Fastest cooling for chromium gettering: limits and scaling

Model

A silicon wafer holds dissolved chromium at mean concentration C. A boron-doped back layer, far from saturation, getters it:

dC/dt = −r(T)[C − Ce(T)], r = r₀ exp(−Qb), Ce = A exp(−Hb), b = 1/(k_B T).

Q and H are positive. The temperature may change at will up to a cap T₀, where b = b₀, r = r_s and Ce = Ce₀.

Dimensionless form

Set y = C/Ce₀, τ = r_s t, x = Q(b − b₀) ≥ 0, n = H/Q and ε = k_B T₀/Q. Then

−dy/dτ = e^(−x)(y − e^(−nx)).

The residue depends on τ, n and the initial value y₀; ε enters when x is converted to temperature:

T = T₀/(1 + εx).

Optimum schedule

The x-derivative of the removal rate is e^(−x)[(1 + n)e^(−nx) − y]. It changes sign once, from plus to minus, so the rate peaks at

C/Ce = 1 + n = 1 + H/Q.

Every level of y on the way down must be crossed, so the highest rate at each level gives the shortest total time.

If y₀ > 1 + n, the peak lies above the cap. Hold at T₀ for τ_h = ln[(y₀ − 1)/n], then cool. On the optimum path y = (1 + n)e^(−nx), and the rate equation gives dx/dτ = e^(−x)/(1 + n). With t and τ now counted from the start of cooling,

exp(Qb) = exp(Qb₀) + Q r₀ t/(H + Q),
y = (1 + n)[1 + τ/(1 + n)]^(−n).

Regimes and crossovers

1. Time.
Short: y ≈ 1 + n − nτ + nτ²/2.
Long: y ≈ (1 + n)^(1+n) τ^(−n) [1 − n(1 + n)/τ].
The two terms in the bracket of y are equal at τ = 1 + n. At long times C falls as t^(−H/Q).

2. Energy ratio, with cooling from y = 1 + n.
Small n: y ≈ 1 + n[1 − ln(1 + τ)], with crossover at n ln(1 + τ) ≈ 1.
Large n: y/(1 + n) ≈ e^(−τ)[1 + (τ + τ²/2)/n], with crossover at n ≈ τ + τ²/2.

3. Initial contamination.
Large y₀: τ_h ≈ ln(y₀/n) − 1/y₀.
For y₀ < 1 + n, step at once to x = ln[(1 + n)/y₀]/n, then cool. For small y₀,
y ≈ y₀{1 − [nτ/(1 + n)][y₀/(1 + n)]^(1/n)}.
Hold and step meet at y₀ = 1 + n. The small-y₀ form crosses over at y₀ ≈ (1 + n)^(1+n) τ^(−n), the leading long-time residue.

4. Thermal energy.
Small εx: T ≈ T₀(1 − εx).
Large εx: T ≈ [T₀/(εx)][1 − 1/(εx)].
The crossover εx = 1 falls at τ = (1 + n)(e^(1/ε) − 1).

Numbers for cooling from 900 °C

The assumed model parameters are Q = 1.0 eV, H = 1.5 eV, r_s = 0.005 s⁻¹, Ce₀ = 10¹² cm⁻³, C₀ = 10¹³ cm⁻³ and a cooling time of 7200 s. The results belong to this model.

Regime 1, time: the plot shows the residue C on the optimum path against the time t since the start of cooling, with Q = 1.0 eV, H = 1.5 eV, r_s = 0.005 s⁻¹ and Ce₀ = 10¹² cm⁻³ held fixed. The full formula leaves the starting level (1 + n)Ce₀ and approaches the leading power law from below. The two limiting lines meet at the crossover τ = 1 + n, which is t = 500 s.

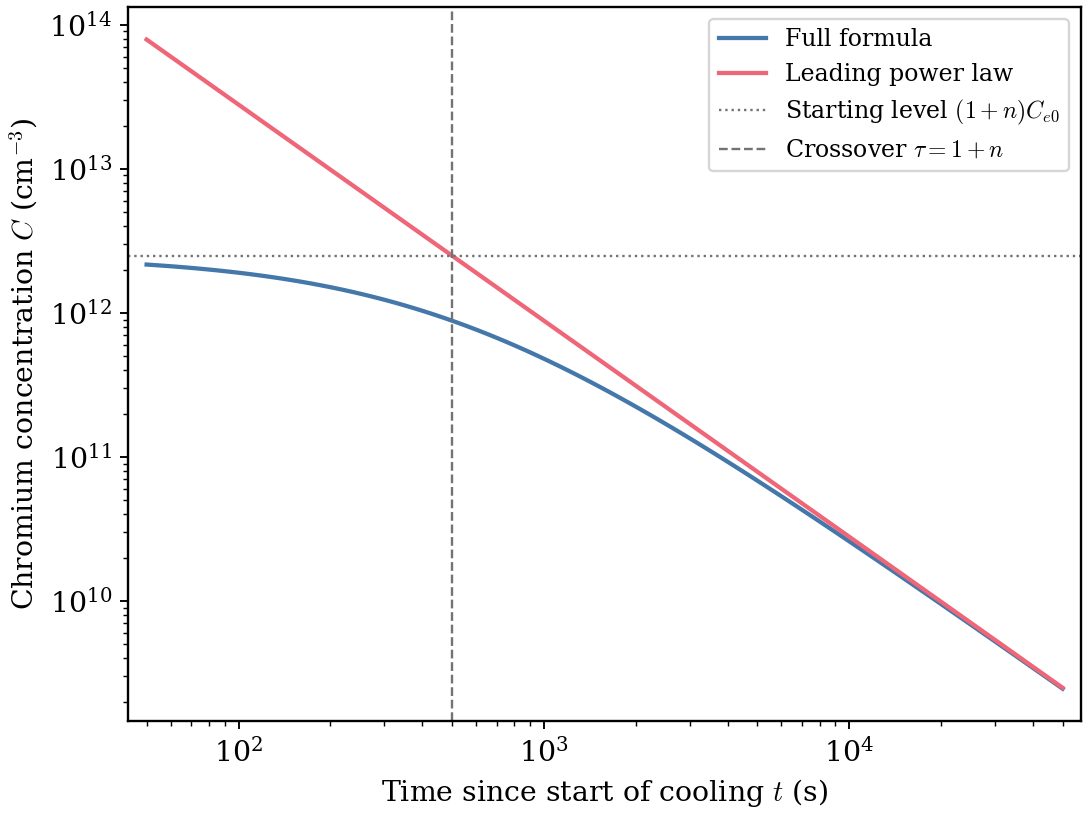

Here n = 1.50 and y₀ = 10, so a hold of 358 s comes first. Cooling starts at 0.237 K/s and ends at 646 °C.

The power-law crossover comes 500 s into cooling; the temperature crossover would need 9.88 × 10⁶ s.

Final chromium concentration:
Full formula: 4.14 × 10¹⁰ cm⁻³
Leading power law: 4.58 × 10¹⁰ cm⁻³
With first correction: 4.10 × 10¹⁰ cm⁻³

Doubling a long cooling time multiplies the leading residue by 2^(−n) = 0.354.